# Boltzmann ratio thermometry: sensitivity and onset

**Model and conventions.** An ion has two excited levels, 1 (lower) and 2 (upper), with degeneracies $g_1$, $g_2$ and a gap $\Delta E>0$. Each level is a single energy with equally populated sublevels.

- $N_i$ is the population of level $i$.
- $A_i$ is the Einstein coefficient for emission from level $i$ to the ground level.
- $k_i\ge A_i$ is the total rate at which level $i$ decays out of the pair. It excludes transfer between 1 and 2.
- $\Delta E$, $A_i$ and $k_i$ are independent of the temperature $T$.
- The intensities $I_i$ are photon count rates. The two bands are resolved, free of background and reabsorption, and detected with equal efficiency.

Boltzmann's constant is $k_B$. The gap temperature and the intensity ratio are

$$\theta=\frac{\Delta E}{k_B},\qquad R=\frac{I_2}{I_1}=\frac{A_2N_2}{A_1N_1}.$$

## Problem 1. The Boltzmann ratio

Let the two levels be in equilibrium with each other at temperature $T$. Find $R$ and invert it for $T$.

**Solution.** Each sublevel carries the weight $e^{-E/k_BT}$. Summing over sublevels gives $N_2/N_1=(g_2/g_1)e^{-\theta/T}$. The equilibrium ratio is therefore

$$R_B=C\,e^{-\Delta E/k_BT},\qquad C=\frac{g_2A_2}{g_1A_1}.\tag{1}$$

The total population of the pair cancels, and with it the pump strength and the number of ions. A plot of $\ln R_B$ against $1/T$ is a straight line with slope $-\theta$ and intercept $\ln C$.

For any reading $0<R<C$ define the apparent temperature

$$T^*=\frac{\theta}{\ln(C/R)}.\tag{2}$$

It equals $T$ when $R=R_B$.

## Problem 2. Absolute and relative sensitivity

Define $S_a=dR/dT$ and $S_r=R^{-1}\,dR/dT$. Evaluate both for $R=R_B$ and locate the maximum of $S_a$.

**Solution.** Differentiate $\ln R_B=\ln C-\theta/T$:

$$S_r=\frac{\theta}{T^2}=\frac{\Delta E}{k_BT^2},\qquad S_a=\frac{C\theta}{T^2}\,e^{-\theta/T}.\tag{3}$$

$S_r$ is independent of $C$ and falls monotonically with $T$. A second derivative gives

$$\frac{dS_a}{dT}=\frac{C\theta\,(\theta-2T)}{T^4}\,e^{-\theta/T}.$$

This is positive below $\theta/2$ and negative above it. The maximum is thus

$$T_a=\frac{\Delta E}{2k_B},\qquad S_a(T_a)=\frac{4C}{e^2\theta}.\tag{4}$$

The prefactor $C$ scales the height of the maximum and leaves its position unchanged.

## Problem 3. Temperature uncertainty

(a) Convert a small standard deviation $\delta R$ into $\delta T$.

(b) Let the counts in the two bands be independent Poisson variables with means $M_1,M_2\gg1$ and $M_1+M_2=M$. Find $\delta T$.

(c) For $R=R_B$ and fixed $M$, find the temperature at which $\delta T$ is smallest.

**Solution.** (a) To first order $\delta R=|dR/dT|\,\delta T$. For $S_r\ne0$,

$$\delta T=\frac{\delta R/R}{|S_r|}.\tag{5}$$

(b) A Poisson count has a variance equal to its mean, so its relative variance is $1/M_i$. To first order the relative variances of independent factors add in a quotient. With $M_1=M/(1+R)$ and $M_2=MR/(1+R)$,

$$\left(\frac{\delta R}{R}\right)^2=\frac1{M_1}+\frac1{M_2}=\frac{(1+R)^2}{MR}.$$

Insertion in (5) gives

$$\delta T=\frac{1+R}{|S_r|\sqrt{MR}}.\tag{6}$$

Equations (5) and (6) do not assume equilibrium.

(c) Put $x=\theta/T$, so that $R_B=e^{-(x-\ln C)}$ and $S_r=x^2/\theta$. Since $(1+R)/\sqrt R=2\cosh(\tfrac12\ln R)$,

$$\delta T=\frac{2\theta}{\sqrt M}\,\frac{\cosh\left[\tfrac12(x-\ln C)\right]}{x^2}.\tag{7}$$

The logarithmic derivative is

$$\frac{d\ln\delta T}{dx}=\frac12\tanh\frac{x-\ln C}{2}-\frac2x.$$

It increases strictly from $-\infty$ to $1/2$ as $x$ runs from $0$ to $\infty$. There is one minimum, at the root of

$$x\tanh\frac{x-\ln C}{2}=4.\tag{8}$$

Because $\tanh$ is less than 1, the root exceeds 4. The temperature $T_{\rm opt}=\theta/x$ of best precision lies below $\theta/4$, hence below the temperature $T_a$ of steepest slope.

## Problem 4. Rates of phonon exchange

Let $\Delta E=p\hbar\omega$ with integer $p\ge1$. A transition between the levels absorbs or emits one quantum in each of $p$ independent harmonic modes. These belong to a narrow band at frequency $\omega$ and are in equilibrium at $T$. Let $k_0$ be the golden-rule rate from one sublevel of 2 to one sublevel of 1 with all modes empty, averaged over the pairs of sublevels. Find the upward and downward rates and their ratio.

**Solution.** Put $q=e^{-\hbar\omega/k_BT}$. A mode holds $m$ quanta with probability $(1-q)q^m$. Its mean occupation is

$$n=\sum_{m=0}^\infty m(1-q)q^m=\frac{q}{1-q},\qquad n+1=\frac1{1-q}.$$

The ladder operators $b$, $b^\dagger$ of the mode give

$$|\langle m-1|b|m\rangle|^2=m,\qquad |\langle m+1|b^\dagger|m\rangle|^2=m+1.$$

The modes are independent, so the thermal average factorises. Absorption carries the factor $n^p$ and emission the factor $(n+1)^p$.

The coupling is Hermitian, so the electronic matrix element has the same modulus in both directions. Average over the initial sublevels and sum over the final ones:

$$W_\uparrow=g_2k_0\,n^p,\qquad W_\downarrow=g_1k_0\,(n+1)^p.\tag{9}$$

With $n/(n+1)=q$ and $q^p=e^{-\theta/T}$,

$$\frac{W_\uparrow}{W_\downarrow}=\frac{g_2}{g_1}\,e^{-\theta/T}.\tag{10}$$

The balance $W_\uparrow N_1=W_\downarrow N_2$ therefore reproduces (1). As $T\to0$, $W_\uparrow$ vanishes while $W_\downarrow$ tends to $g_1k_0$.

## Problem 5. Steady state with pumping and decay

A constant pump feeds the pair at the total rate $G$. A fraction $f$ enters level 2 and the rest enters level 1. All rate constants are independent of the populations. Find $R/R_B$ and conditions under which it is close to 1.

**Solution.** The steady-state rate equations are

$$0=(1-f)G-(k_1+W_\uparrow)N_1+W_\downarrow N_2,$$

$$0=fG+W_\uparrow N_1-(k_2+W_\downarrow)N_2.$$

Their determinant is $D=k_1k_2+k_1W_\downarrow+k_2W_\uparrow$. Cramer's rule gives

$$N_1=\frac{G\,[W_\downarrow+(1-f)k_2]}{D},\qquad N_2=\frac{G\,[W_\uparrow+fk_1]}{D}.$$

Form the ratio and use (10):

$$\frac{R}{R_B}=\frac{1+f\eta}{1+(1-f)\zeta},\qquad \eta=\frac{k_1}{W_\uparrow},\qquad \zeta=\frac{k_2}{W_\downarrow}.\tag{11}$$

The pump rate $G$ cancels again. The right side increases with $f$, so

$$\frac1{1+\zeta}\le\frac{R}{R_B}\le1+\eta.$$

The lower bound is reached at $f=0$ and the upper bound at $f=1$. If $\eta\ll1$ and $\zeta\ll1$, the Boltzmann ratio holds for every $f$: each level passes its population to the other faster than it decays.

The two conditions behave differently on cooling.

- Since $n+1\ge1$, $\zeta\le k_2/(g_1k_0)$. If $g_1k_0\gg k_2$, the condition on $\zeta$ is met at every temperature.
- Since $n\to0$, $\eta$ diverges as $T\to0$. For any $f>0$, $R/R_B$ diverges with it.

For $g_1k_0\gg k_2$ and $f>0$, the upward rate therefore sets the low-temperature limit of equilibrium.

## Problem 6. The onset temperature

Define the onset $T_{\rm on}$ by $W_\uparrow=k_1$, that is, $\eta=1$. Find $T_{\rm on}$, and the temperature $T_\varepsilon$ above which $\eta$ is less than a tolerance $\varepsilon$. What bound does $T\ge T_{\rm on}$ put on the sensitivity (3)?

**Solution.** From (9),

$$\eta=\frac{\kappa}{n^p},\qquad \kappa=\frac{k_1}{g_2k_0}.$$

As $T$ rises, $n$ grows monotonically from $0$ to $\infty$, and $\eta$ falls from $\infty$ to $0$. The equation $\eta=\varepsilon$ has one solution, $n=(\kappa/\varepsilon)^{1/p}$. Insert it in $e^{\hbar\omega/k_BT}=1+1/n$:

$$T_\varepsilon=\frac{\hbar\omega}{k_B\ln\left[1+(\varepsilon g_2k_0/k_1)^{1/p}\right]}.\tag{12}$$

Setting $\varepsilon=1$ gives

$$T_{\rm on}=\frac{\hbar\omega}{k_B\ln\left[1+(g_2k_0/k_1)^{1/p}\right]}.\tag{13}$$

If level 1 leaves the pair by radiation alone, $k_1$ is its total radiative rate $k_{1r}$. An added quenching channel increases $k_1$ and raises $T_{\rm on}$. A larger $k_0$ lowers it.

For $f=1$, equation (11) gives $R=2R_B$ at $T_{\rm on}$. The onset thus marks the crossover at which the equilibrium and non-equilibrium parts of $R$ are equal. Agreement with (1) to within a fraction $\varepsilon<1$ requires $T\ge T_\varepsilon>T_{\rm on}$.

With $\hbar\omega=k_B\theta/p$, equation (13) becomes

$$T_{\rm on}=\frac{\theta}{p\ln\left(1+\kappa^{-1/p}\right)}.$$

At fixed $p$ and $\kappa$, a wider gap raises the sensitivity (3) and the onset in the same proportion. For a working temperature $T\ge T_{\rm on}$,

$$\frac{\theta}{T^2}\le\frac pT\ln\left(1+\kappa^{-1/p}\right).$$

## Problem 7. The thermometer near and below the onset

Take $f=1$, $p\ge2$ and $\kappa<1$.

(a) Find $R(T)$ and its limit at low temperature.

(b) Find $S_r$ and the temperature at which it vanishes.

(c) Find the error made by reading $T$ from (2).

**Solution.** (a) By (11), $R=R_B(1+\eta)$. Substitute $R_B=Cq^p$ and $\eta=\kappa(1-q)^p/q^p$:

$$R=C\left[q^p+\kappa(1-q)^p\right].\tag{14}$$

As $T\to0$, $R$ tends to $C\kappa$. This remainder is the light emitted by freshly pumped ions in level 2 before they relax to level 1.

(b) The occupation obeys $dn/dT=n(n+1)\,\hbar\omega/k_BT^2$. Hence

$$\frac{d\eta}{dT}=-\frac{p\eta}{n}\frac{dn}{dT}=-\eta\,(n+1)\frac{\theta}{T^2}.$$

Differentiating $\ln R=\ln R_B+\ln(1+\eta)$ then gives

$$S_r=\frac{\theta}{T^2}\left[1-\frac{\eta(n+1)}{1+\eta}\right]=\frac{\theta}{T^2}\,\frac{1-\eta n}{1+\eta}.\tag{15}$$

This reduces to (3) when $\eta\ll1$ and $\eta n\ll1$. At the onset it is $(1-n)/2$ times the Boltzmann value.

The sensitivity vanishes where $\eta n=\kappa n^{1-p}=1$, that is, at

$$T_{\min}=\frac{\hbar\omega}{k_B\ln\left[1+\kappa^{-1/(p-1)}\right]}.\tag{16}$$

Since $\kappa^{-1/(p-1)}>\kappa^{-1/p}$, this lies below $T_{\rm on}$. The product $\eta n$ falls with $T$, so $S_r$ is negative below $T_{\min}$ and positive above it. The ratio has its minimum at $T_{\min}$ and determines $T$ uniquely on the branch $T>T_{\min}$.

(c) In (14) the bracket is less than $q+(1-q)=1$, so $R<C$ and (2) applies. With $\ln(C/R)=\theta/T-\ln(1+\eta)$,

$$T^*=\frac{T}{1-(T/\theta)\ln(1+\eta)}.\tag{17}$$

The apparent temperature is too high. To first order in $\eta$ the bias is $T^*-T=\eta T^2/\theta$. It is independent of $M$, whereas the statistical error (6) falls as $M^{-1/2}$.

## Problem 8. An Er³⁺ model in equilibrium

Model the ²H₁₁/₂–⁴S₃/₂ pair of Er³⁺ in NaYF₄ by taking ⁴S₃/₂ as level 1 and ²H₁₁/₂ as level 2, with $g=2J+1$. The parameters below are assumed round values, and the results of Problems 8 and 9 belong to this model.

| Parameter | Assumed value |
|---|---|
| Gap $\Delta E/hc$ | 700 cm⁻¹ |
| Phonon number $p$ | 2 |
| $A_2/A_1$ | 3 |
| $k_1=k_{1r}$ | 2000 s⁻¹ |
| $k_2$ | 5000 s⁻¹ |
| $k_0$ | 10⁶ s⁻¹ |

A measurement collects $M=$ 10⁶ counts. Using the Boltzmann ratio, find $R_B$, $S_r$ and $\delta T$ at 300 K. Then find $T_a$ and $T_{\rm opt}$.

**Solution.** The degeneracies are $g_1=4$ and $g_2=12$. They give $C=$ 9.0, and the gap gives $\theta=$ 1007 K.

At 300 K, equations (1) and (3) give $R_B=$ 0.314 and $S_r=$ 1.12 % K⁻¹. The counting error is $\delta R/R=$ 0.235 %. By (5), $\delta T=$ 0.210 K.

By (4), the slope is steepest at $T_a=$ 504 K, where $S_a=$ 0.00484 K⁻¹.

The root of (8) is $x=$ 4.71, so $T_{\rm opt}=$ 214 K. Equation (7) gives $\delta T=$ 0.172 K there, against 0.506 K at $T_a$.

## Problem 9. Onset and working range of the Er³⁺ model

Feed the model through its upper level, $f=1$.

(a) Find $T_{\rm on}$, $T_{\min}$, and $T_\varepsilon$ for a tolerance of 1 %. Compare with feeding through the lower level.

(b) Tabulate the ratio, the sensitivity, the statistical error and the bias.

(c) Convert a reading $R=$ 0.25 into a temperature.

**Solution.** (a) The phonon energy is $\hbar\omega/hc=$ 350 cm⁻¹, and $\kappa=$ 1.67 × 10⁻⁴. Equations (13), (16) and (12) give

- $T_{\rm on}=$ 115 K,
- $T_{\min}=$ 57.9 K,
- $T_\varepsilon=$ 232 K.

Multiplying $k_0$ by ten moves the onset to 91.5 K. Dividing it by ten moves the onset to 155 K.

For $f=0$ the ratio falls short of $R_B$ by a fraction less than $k_2/(g_1k_0)=$ 0.125 % at every temperature. The onset in this model is thus a consequence of feeding level 2.

(b) The table uses (14) for $R$, (15) for $S_r$, (6) for $\delta T$ and (17) for the bias.

| $T$ (K) | $\eta$ | $R$ | $\theta/T^2$ (% K⁻¹) | $S_r$ (% K⁻¹) | $\delta T$ (K) | $T^*-T$ (K) |
|---|---|---|---|---|---|---|
| 100 | 3.89 | 0.00186 | 10.1 | 2.01 | 1.16 | 18.7 |
| 150 | 0.128 | 0.0123 | 4.48 | 3.95 | 0.231 | 2.74 |
| 200 | 0.0217 | 0.0598 | 2.52 | 2.46 | 0.176 | 0.855 |
| 300 | 0.00317 | 0.315 | 1.12 | 1.11 | 0.210 | 0.283 |
| 400 | 0.00106 | 0.726 | 0.629 | 0.629 | 0.322 | 0.168 |

The first row lies below the onset, and there $S_r$ is less than a quarter of $\theta/T^2$. In the last two rows the two sensitivities agree to within one percent.

The temperature $T_{\rm opt}$ of Problem 8 lies between $T_{\rm on}$ and $T_\varepsilon$. The bias there is 0.684 K, larger than the statistical error. The bias still exceeds $\delta T$ at 300 K and is smaller than $\delta T$ at 400 K. The two are equal at 329 K.

The temperature $T$ is varied in the plot of the bias (17), the statistical error (6) for $f=1$ and its equilibrium form (7), with $\kappa=$ 1.67 × 10⁻⁴ and $M=$ 10⁶ counts held fixed. The two statistical errors nearly coincide above $T_\varepsilon$, but near and below $T_{\rm on}$ the loss of sensitivity lifts $\delta T$ above its equilibrium value. The bias falls steadily on warming, yet it remains the larger error up to 329 K, far above the onset.

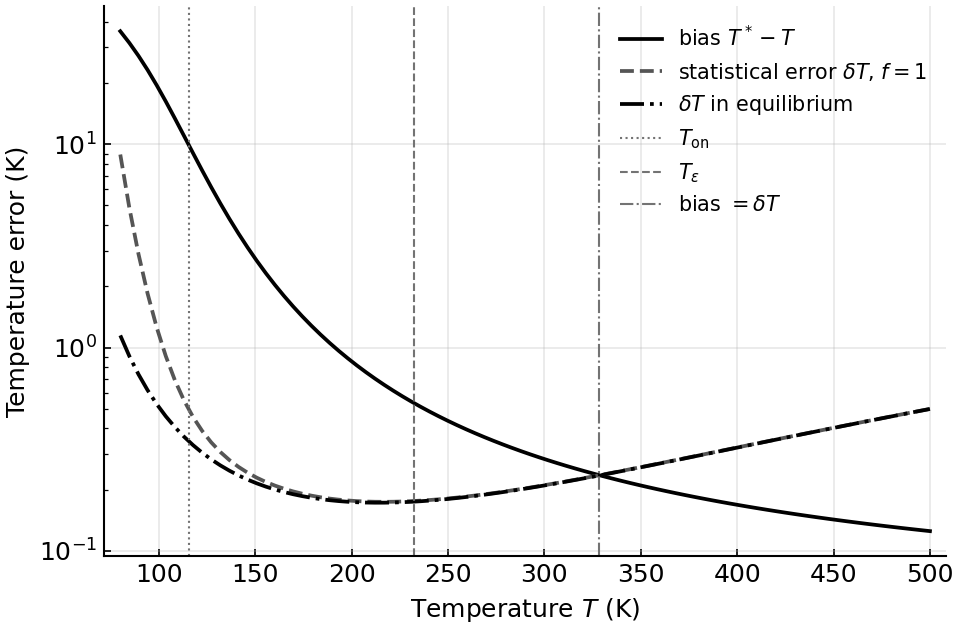

(c) For $p=2$, equation (14) is a quadratic in $q$:

$$(1+\kappa)q^2-2\kappa q+\kappa-\frac RC=0.$$

Its vertex $q=\kappa/(1+\kappa)$ corresponds to $T_{\min}$, so the branch $T>T_{\min}$ is the larger root:

$$q=\frac{\kappa+\sqrt{(1+\kappa)R/C-\kappa}}{1+\kappa},\qquad T=\frac{\theta}{2\ln(1/q)}.$$

The reading gives $q=$ 0.1663 and $T=$ 280.72 K, with $\delta T=$ 0.20 K from (6) and (15). The Boltzmann inversion (2) gives $T^*=$ 281.05 K. For this reading the bias of the Boltzmann formula, 0.33 K, exceeds the statistical error.